# Exact nodes in one dimension and the Bose–Fermi mapping

The fixed-node method solves the Schrödinger equation under the constraint that the wave function vanish wherever a trial function vanishes. For fermions of like spin on a line, the zeros of the ground state can be located without solving the equation. We show that they are the configurations in which two particles coincide, that the fixed-node energy with this node is the ground-state energy, and that the modulus of the fermion ground state is the ground state of hard-core bosons. We then find the conditions under which these results carry over to a ring.

## Premises and conventions

Consider $N\ge 2$ particles of mass $m$ on a line, with configuration $R=(x_1,\dots,x_N)$ and Hamiltonian

$$
H=-\frac{\hbar^2}{2m}\nabla^2+V(R),\qquad \nabla^2=\sum_{i=1}^N\frac{\partial^2}{\partial x_i^2}. \tag{1}
$$

We make three assumptions.

1. The particles are identical fermions in the same spin state, and $H$ does not act on spin. The spatial wave function is therefore antisymmetric.
2. The potential $V$ is local, meaning that it acts by multiplication. It is real, symmetric under permutations of the coordinates, and finite and locally Lipschitz continuous everywhere. It may contain one-body, pair and many-body terms of either sign.
3. The potential confines the particles: $V\to+\infty$ as $|R|\to\infty$.

The *node* of a real wave function is the set on which it vanishes. A *pocket* is a connected component of the set on which it does not vanish.

For an open region $G$ of configuration space, define

$$
Q_G[f]=\int_G\left(\frac{\hbar^2}{2m}|\nabla f|^2+V|f|^2\right)dR,\qquad
\varepsilon(G)=\min_f\frac{Q_G[f]}{\int_G|f|^2\,dR}. \tag{2}
$$

The minimum runs over the *admissible* functions: those with finite norm and finite $Q_G$ that vanish on the boundary of $G$. Thus $\varepsilon(G)$ is the lowest energy in $G$ with Dirichlet walls.

We use three standard theorems. By the variational principle, with a confining potential, the spectrum is discrete, the minimum in (2) is attained, and a minimiser solves $Hf=\varepsilon f$ in $G$. By elliptic regularity, under assumption 2, such a solution is twice continuously differentiable inside $G$. The strong maximum principle states that if $u\ge0$ obeys $\nabla^2u\le c\,u$ on a connected open set, with $c\ge 0$ locally bounded, then $u$ is either positive throughout the set or identically zero.

## Step 1: antisymmetry divides configuration space

Exchanging $x_i$ and $x_j$ reverses the sign of an antisymmetric function $\Psi$. If $x_i=x_j$, the exchange leaves the configuration unchanged, so $\Psi=-\Psi=0$ there. Every continuous antisymmetric function therefore vanishes on the coincidence set

$$
C=\{R:\ x_i=x_j\ \text{for some } i\ne j\}.
$$

A configuration outside $C$ has a definite ordering of its coordinates. A continuous path that changes the ordering must take some difference $x_j-x_i$ through zero, and so must meet $C$. The complement of $C$ consequently splits into $N!$ sectors, one for each ordering. Each is a permuted copy of

$$
D=\{R:\ x_1<x_2<\dots<x_N\}.
$$

The sector $D$ is an intersection of half-spaces. It is therefore convex, and hence connected. Its boundary lies in $C$.

It remains to decide whether the ground state has further zeros inside the sectors.

## Step 2: reduction to one sector

For $R$ outside $C$, let $R^\uparrow\in D$ be the configuration with the same coordinates sorted in increasing order, and define

$$
A(R)=\prod_{i<j}\operatorname{sgn}(x_j-x_i). \tag{3}
$$

Each negative factor marks one inverted pair, so $A(R)$ is the sign of the permutation that sorts $R$. The function $A$ is antisymmetric, equals $1$ in $D$, and obeys $A^2=1$ outside $C$.

Given an admissible function $f$ on $D$, set

$$
\Psi(R)=\frac{1}{\sqrt{N!}}\,A(R)\,f(R^\uparrow), \tag{4}
$$

with $\Psi=0$ on $C$. This function is antisymmetric. Because $f$ vanishes on the walls of $D$, $\Psi$ has no jump across $C$, and its gradient contains no delta function. Both $V$ and $|\nabla\Psi|^2$ are invariant under permutations, so the $N!$ sectors contribute equally to each integral:

$$
\int_{\mathbb R^N}|\Psi|^2\,dR=\int_D|f|^2\,dR,\qquad Q_{\mathbb R^N}[\Psi]=Q_D[f]. \tag{5}
$$

Conversely, an antisymmetric function of finite norm and energy vanishes on the walls of $D$ by Step 1. It is recovered through (4) from its restriction to $D$, multiplied by $\sqrt{N!}$.

Equation (4) is thus a linear one-to-one correspondence that preserves norm and energy. By the min–max principle, the fermion problem and the Dirichlet problem in $D$ have the same eigenvalues with the same multiplicities. In particular, the fermion ground-state energy is

$$
E_F=\varepsilon(D). \tag{6}
$$

The continued eigenfunctions also satisfy the Schrödinger equation on $C$ itself. They make the energy stationary against antisymmetric variations. Since $H$ commutes with permutations, an arbitrary variation couples to an antisymmetric function through its antisymmetric part alone. They therefore make the energy stationary against all variations.

## Step 3: the ground state of a connected region has no zeros

**Lemma.** In a connected open region $G$, the Dirichlet ground state is nondegenerate and can be chosen strictly positive.

*Proof.* Write $\varepsilon=\varepsilon(G)$. The functional $Q_G[f]-\varepsilon\int_G|f|^2dR$ is nonnegative and vanishes at the minimisers. Because $V$ is real, it is the sum of its values for the real and imaginary parts of $f$. Each nonzero part of a minimiser is then a minimiser, and it suffices to consider real $f$.

Put $u=|f|$. Then $|\nabla u|=|\nabla f|$ almost everywhere, and $Vu^2=Vf^2$. The second equality is where the locality of $V$ enters. Hence $u$ has the same norm and energy as $f$ and is also a minimiser. It solves the Schrödinger equation, so

$$
\nabla^2u=\frac{2m}{\hbar^2}(V-\varepsilon)\,u\le c\,u,\qquad c=\frac{2m}{\hbar^2}\max(V-\varepsilon,0).
$$

The function $c$ is nonnegative and locally bounded, and $u$ is not identically zero. The strong maximum principle gives $u>0$ throughout $G$. The continuous function $f$ therefore has no zero in $G$, and since $G$ is connected it has one sign.

If the lowest level were degenerate, it would contain two orthogonal real minimisers. Each would have one sign, so their overlap could not vanish. This contradiction completes the proof.

The same overlap argument gives a criterion that we shall need later. **A Dirichlet eigenfunction that has one sign in $G$ is the ground state of $G$**, because it cannot be orthogonal to the positive ground state.

## Step 4: the node and the Bose–Fermi mapping

Apply the lemma to the connected sector $D$, and call its normalised positive ground state $f_0$. By Step 2 the fermion ground state is nondegenerate and equals

$$
\Psi_F(R)=\frac{1}{\sqrt{N!}}\,A(R)\,f_0(R^\uparrow). \tag{7}
$$

It vanishes on $C$ and is nonzero everywhere else. **The node of the ground state is exactly the coincidence set, and its pockets are the $N!$ ordered sectors.** The potential determines $f_0$, but has no influence on the node.

Now define *hard-core bosons* as particles of zero diameter with the Hamiltonian (1), whose wave functions are symmetric and are required to vanish on $C$. An admissible $f$ on $D$ has the symmetric continuation $f(R^\uparrow)/\sqrt{N!}$, which is (4) without the factor $A$. This continuation has no jump across $C$ either, and (5) holds for it unchanged. The hard-core boson problem is therefore equivalent to the same Dirichlet problem in $D$. Labelling the eigenstates by $n$, we obtain the Bose–Fermi mapping

$$
\Psi_{B,n}=A\,\Psi_{F,n},\qquad E_{B,n}=E_{F,n}. \tag{8}
$$

For the ground state, (7) and $f_0>0$ show that $A\Psi_F$ is nonnegative. Hence

$$
\Psi_B=|\Psi_F|,\qquad E_B=E_F. \tag{9}
$$

Since $|\Psi_{B,n}|^2=|\Psi_{F,n}|^2$, corresponding states have the same density, the same pair distribution and the same mean value of any function of the positions.

## Step 5: the fixed-node energy

Let $\Psi_T$ be a real, smooth, antisymmetric trial function of finite energy, with $\Psi_T$ and $H\Psi_T$ square integrable. Fixed-node diffusion Monte Carlo propagates it in imaginary time $\tau$ inside one of its pockets $G$, with Dirichlet walls. Choose the overall sign so that $\Psi_T>0$ in $G$. In terms of the Dirichlet eigenfunctions $\phi_n$ and eigenvalues $\varepsilon_n$ of $G$, the propagated function is

$$
\phi(\tau)=\sum_n c_n\,e^{-\varepsilon_n\tau/\hbar}\,\phi_n,\qquad c_n=\int_G\phi_n\Psi_T\,dR.
$$

The lemma gives $c_0>0$ and $\varepsilon_1>\varepsilon_0=\varepsilon(G)$, so the normalised $\phi(\tau)$ tends to $\phi_0$. The fixed-node energy of the pocket is the mean of the local energy $E_L=H\Psi_T/\Psi_T$ with the mixed weight $\phi_0\Psi_T$:

$$
E_{FN}=\frac{\int_G\phi_0\Psi_TE_L\,dR}{\int_G\phi_0\Psi_T\,dR}
=\frac{\int_G\Psi_T\,H\phi_0\,dR}{\int_G\phi_0\Psi_T\,dR}=\varepsilon(G). \tag{10}
$$

The middle equality is Green's identity. Its surface terms vanish because both functions vanish on the boundary.

By Step 1, $\Psi_T$ vanishes on $C$, so $G$ lies within one sector, which we may take to be $D$. A function admissible in $G$, continued by zero, is admissible in $D$. Enlarging the set of functions cannot raise the minimum in (2), so

$$
E_{FN}=\varepsilon(G)\ge\varepsilon(D)=E_F. \tag{11}
$$

**If $\Psi_T$ has no zeros outside $C$, then $G=D$ and the fixed-node energy is exact.** In this case $\phi_0=f_0$, whatever the amplitude of $\Psi_T$ inside the sector.

If instead $\Psi_T$ takes both signs in $D$, each pocket leaves out an open part of $D$. Equality in (11) would make $\phi_0$, continued by zero, a minimiser in $D$ that vanishes on that part. The lemma forbids this, so $E_{FN}>E_F$.

A trial function with the correct node can be built without knowledge of the interaction. Take the Slater determinant of the $N$ lowest orbitals of any confining, locally Lipschitz one-body potential. It is the ground state of a noninteracting Hamiltonian that satisfies our assumptions, so by Step 4 its node is $C$. Multiplication by a positive symmetric Jastrow factor leaves this node unchanged.

## Step 6: the ring

On a ring of circumference $L$, replace assumption 3 by the periodicity of $V$ in each coordinate, and impose

$$
\Psi(\dots,x_i+L,\dots)=\eta\,\Psi(\dots,x_i,\dots), \tag{12}
$$

with $\eta=+1$ for periodic and $\eta=-1$ for antiperiodic boundaries. Together with antisymmetry, (12) makes $\Psi$ vanish whenever $x_i-x_j$ is a multiple of $L$. The ordered sector becomes the convex region

$$
W=\{R:\ x_1<x_2<\dots<x_N<x_1+L\}.
$$

Any configuration without coincidences can be brought into $W$ by permuting coordinates and shifting them by multiples of $L$. The result depends on which particle is counted first, and on which turn of the ring. This choice is advanced by one place by the map

$$
S(x_1,x_2,\dots,x_N)=(x_2,\dots,x_N,x_1+L),
$$

which takes $W$ onto itself. Removing the shift by $L$ gives a factor $\eta$. Returning $x_1$ to the first position takes $N-1$ transpositions. Therefore

$$
\Psi(SR)=\sigma\,\Psi(R),\qquad \sigma=\eta\,(-1)^{N-1}. \tag{13}
$$

Two ways of bringing a configuration into $W$ differ by a power of $S$. Any function on $W$ that vanishes on the walls and obeys (13) thus has a unique antisymmetric continuation satisfying (12). For periodic hard-core bosons the same construction gives $\Psi_B(SR)=\Psi_B(R)$.

The map $S$ advances the centre of mass by $L/N$. The norm and energy integrals can therefore be taken over a bounded slice of $W$ of that extent in the centre of mass, with its two end faces identified by $S$. This cell is connected and its spectrum is discrete. The proof of the lemma applies to functions on it with $\Psi(SR)=\Psi(R)$, so the periodic hard-core boson ground state is nondegenerate and positive in $W$. There are two cases for the fermions.

**Case $\sigma=+1$: odd $N$ with periodic boundaries, or even $N$ with antiperiodic boundaries.** Fermions and bosons obey the same conditions in $W$. The fermion ground state is nondegenerate, its node is the coincidence set, and $|\Psi_F|$ is the periodic hard-core boson ground state. Fixing this node adds no constraint to the fermion problem, so the fixed-node energy is exact. Particles moving around the ring without meeting preserve their cyclic order, and each cyclic order comprises $N$ linear orders. The ring therefore has $(N-1)!$ pockets.

**Case $\sigma=-1$: even $N$ with periodic boundaries, or odd $N$ with antiperiodic boundaries.** Both $H$ and (13) are real, so a ground state can be chosen real. It has opposite signs at $R$ and $SR$, and must vanish somewhere on the segment joining them. That segment lies in $W$ by convexity, so there is a node in addition to the coincidence set. The modulus $|\Psi_F|$ is an admissible boson function with energy $E_F$. It has zeros in $W$ and so cannot be the boson ground state. Hence $E_F>E_B$.

Free particles show both cases. The wave numbers are $2\pi\nu/L$, with $\nu$ an integer for $\eta=+1$ and a half-odd integer for $\eta=-1$. For $\sigma=+1$ the lowest $N$ orbitals have $\nu=-(N-1)/2,\dots,(N-1)/2$. Their determinant is a Vandermonde determinant in $z_j=e^{2\pi ix_j/L}$, multiplied by $\prod_j z_j^{-(N-1)/2}$. Using $\sum\nu^2=N(N^2-1)/12$, we find

$$
\Psi_F\propto\prod_{i<j}\sin\frac{\pi(x_j-x_i)}{L},\qquad E_F=E_B=\frac{\pi^2\hbar^2N(N^2-1)}{6mL^2}.
$$

Every factor is positive in $W$. For $\sigma=-1$ all the occupied $\nu$ are shifted by $+1/2$, or all by $-1/2$. This adds $N/4$ to $\sum\nu^2$, so the ground level is twofold degenerate and lies $\pi^2\hbar^2N/(2mL^2)$ above $E_B$.

## Polarised fermions in a harmonic well

Return to the line, and take a harmonic well with a harmonic pair interaction of dimensionless strength $g>-1/N$:

$$
V=\frac{m\omega^2}{2}\Big[\sum_ix_i^2+g\sum_{i<j}(x_i-x_j)^2\Big]. \tag{14}
$$

Negative $g$ describes repulsion. Introduce $y_i=x_i/\ell$ with $\ell=\sqrt{\hbar/m\omega}$, the centre of mass $Y=\sum_iy_i/N$, and the internal radius $\rho$ defined by $\rho^2=\sum_i(y_i-Y)^2$. From now on, derivatives are taken with respect to the $y_i$. The identities $\sum_iy_i^2=NY^2+\rho^2$ and $\sum_{i<j}(y_i-y_j)^2=N\rho^2$ give

$$
\frac{H}{\hbar\omega}=-\frac12\nabla^2+\frac12NY^2+\frac12s^2\rho^2,\qquad s=\sqrt{1+Ng}. \tag{15}
$$

Since $s>0$, the potential is confining.

### The ground state

Consider the Vandermonde product multiplied by a Gaussian,

$$
\Psi=\Delta\,e^{-U},\qquad \Delta=\prod_{i<j}(y_j-y_i),\qquad U=\tfrac12NY^2+\tfrac12s\rho^2. \tag{16}
$$

The polynomial $\Delta$ has three properties that we need. It is homogeneous of degree $K=N(N-1)/2$, so $\sum_iy_i\partial_i\Delta=K\Delta$. It is invariant under translation, so $\sum_i\partial_i\Delta=0$. Finally, $\nabla^2\Delta=0$. To see this, note that an antisymmetric polynomial vanishes on $C$ and is therefore divisible by $\Delta$. The polynomial $\nabla^2\Delta$ is antisymmetric and of lower degree than $\Delta$, so it must be zero.

From $\partial_iU=Y+s(y_i-Y)$ it follows that

$$
|\nabla U|^2=NY^2+s^2\rho^2,\qquad \nabla^2U=1+s(N-1),\qquad \nabla U\cdot\nabla\Delta=sK\Delta.
$$

Hence

$$
\frac{\nabla^2\Psi}{\Psi}=\frac{\nabla^2\Delta-2\nabla U\cdot\nabla\Delta}{\Delta}+|\nabla U|^2-\nabla^2U
=NY^2+s^2\rho^2-1-s(N^2-1).
$$

On insertion into (15) the terms that depend on position cancel. Thus $\Psi$ is an eigenfunction. It is positive in $D$ and vanishes on the walls, so by the criterion of Step 3 it is the ground state $\Psi_F$, up to normalisation. Its energy is

$$
E_F=\frac{\hbar\omega}{2}\left[1+s\,(N^2-1)\right]. \tag{17}
$$

Without interaction $s=1$, and

$$
\Psi_0=\Delta\,e^{-\sum_iy_i^2/2},\qquad E_0=\tfrac12N^2\hbar\omega. \tag{18}
$$

This energy equals the sum of the occupied oscillator levels, $\sum_{n=0}^{N-1}(n+\tfrac12)\hbar\omega$. For every allowed $g$ the node is that of $\Delta$, and the hard-core boson ground state is $|\Delta|e^{-U}$.

### Variational and fixed-node energies

Use $\Psi_T=\Psi_0$ as the trial function for the interacting system. It has the correct node, but for $g\neq0$ the wrong amplitude. The Hamiltonian (15) differs from its noninteracting form by $\tfrac12(s^2-1)\rho^2$, so

$$
\frac{E_L}{\hbar\omega}=\frac{N^2}{2}+\frac{s^2-1}{2}\,\rho^2. \tag{19}
$$

The internal coordinates span $N-1$ dimensions, and $\Delta^2$ is independent of $Y$ and scales as $\rho^{2K}$. A weight whose internal part is $\Delta^2e^{-a\rho^2}$ therefore has the radial distribution $\rho^{2K+N-2}e^{-a\rho^2}=\rho^{N^2-2}e^{-a\rho^2}$. The ratio of two Gaussian moments gives

$$
\langle\rho^2\rangle=\frac{N^2-1}{2a}. \tag{20}
$$

The variational energy is the mean of (19) with the weight $\Psi_T^2$, for which $a=1$:

$$
E_V=\hbar\omega\left[\frac{N^2}{2}+\frac{(s^2-1)(N^2-1)}{4}\right]=E_F+\frac{\hbar\omega}{4}(N^2-1)(s-1)^2. \tag{21}
$$

The fixed-node energy (10) uses the weight $\Psi_F\Psi_T$, for which $a=(1+s)/2$:

$$
E_{FN}=\hbar\omega\left[\frac{N^2}{2}+\frac{(s-1)(N^2-1)}{2}\right]=E_F. \tag{22}
$$

The projection removes the whole variational error, as Step 5 requires.

To see the effect of an additional node, take the trial function $Y\Psi_0$. It is antisymmetric, and its node at $Y=0$ cuts each sector in two. From $\partial_iY=1/N$ and $\sum_i\partial_i\Psi_F=-NY\Psi_F$ we obtain

$$
H(Y\Psi_F)=E_F\,Y\Psi_F-\frac{\hbar\omega}{N}\sum_i\partial_i\Psi_F=(E_F+\hbar\omega)\,Y\Psi_F.
$$

The function $Y\Psi_F$ has one sign in each half-sector and vanishes on its boundary, so it is the ground state of that pocket. The fixed-node energy with this trial function is $E_F+\hbar\omega$.

### Numerical illustration

Take $N=3$ spin-polarised electrons in a model semiconductor wire, with motion along the wire described by (1) and (14). The assumed parameters of the model are an effective mass of 0.2 electron masses, a level spacing $\hbar\omega$ of 10 meV, and a repulsive coupling $g$ of −0.2. They give an oscillator length of 6.17 nm and a frequency ratio $s$ of 0.632. The ground state has six pockets. Without interaction its energy (18) would be 45.00 meV. With interaction the energies are as follows.

| Quantity | Energy (meV) |
|---|---|
| Ground state of the fermions and of the hard-core bosons, (17) | 30.298 |
| Variational energy of $\Psi_0$, (21) | 33.000 |
| Fixed-node energy with the node of $\Psi_0$, (22) | 30.298 |
| Fixed-node energy with the node of $Y\Psi_0$ | 40.298 |

The fixed-node energy can also be found directly from the Dirichlet problem in one pocket, without using (16). The centre of mass separates and contributes $\hbar\omega/2$. In the internal plane choose polar coordinates $(\rho,\varphi)$ such that

$$
y_2-y_1=\sqrt2\,\rho\sin\varphi,\qquad y_3-y_2=\sqrt2\,\rho\sin\left(\frac{\pi}{3}-\varphi\right).
$$

The sector $D$ is the wedge $0<\varphi<\pi/3$, and the lowest angular function that vanishes on its walls is $\sin3\varphi$. Writing the internal wave function as $\rho^{-1/2}\chi(\rho)\sin3\varphi$ gives

$$
-\frac12\chi''+\left[\frac{9-\tfrac14}{2\rho^2}+\frac{s^2\rho^2}{2}\right]\chi=\left(\frac{E}{\hbar\omega}-\frac12\right)\chi. \tag{23}
$$

We set $\chi=0$ at the origin and at an outer radius of 8, replace $\chi''$ by the three-point difference formula, and take the lowest eigenvalue of the resulting matrix. Grid steps of 0.16 and 0.08 give energies of 30.283 meV and 30.294 meV. The difference formula has an error of second order in the step, and extrapolation to zero step on that basis gives 30.298 meV, in agreement with (17).

The solution in a single ordered pocket thus reproduces the ground-state energy of the interacting fermions. It lies 2.70 meV below the variational energy of the noninteracting trial function that supplied the node.

Step 5 showed that the fixed-node energy depends on the trial function only through its node, and the figure illustrates this by plotting the energies against the coupling $g$ for $N=3$ and $\hbar\omega$ = 10 meV. The variational energy of $\Psi_0$ is a straight line that touches $E_F$ only at $g=0$, where the amplitude is also correct, whereas the fixed-node energy with the same node equals $E_F$ at every coupling. The additional node of $Y\Psi_0$ raises the fixed-node energy by $\hbar\omega$ throughout.

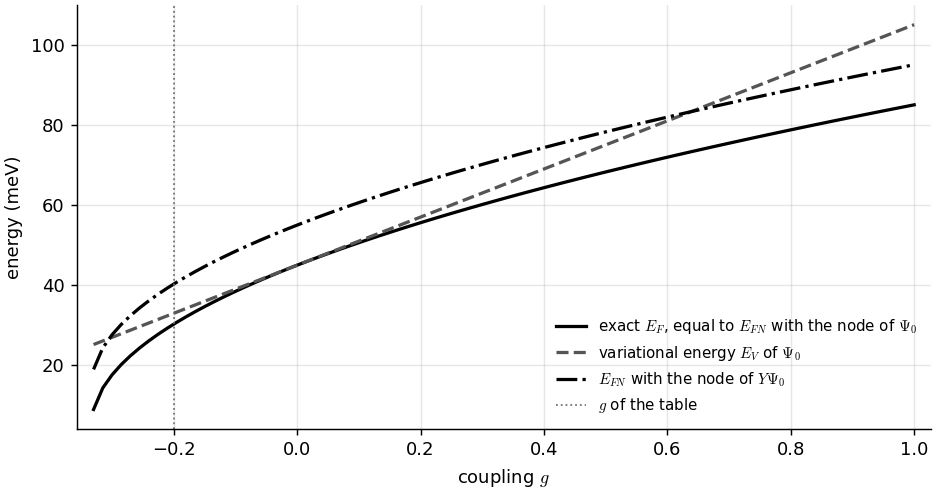

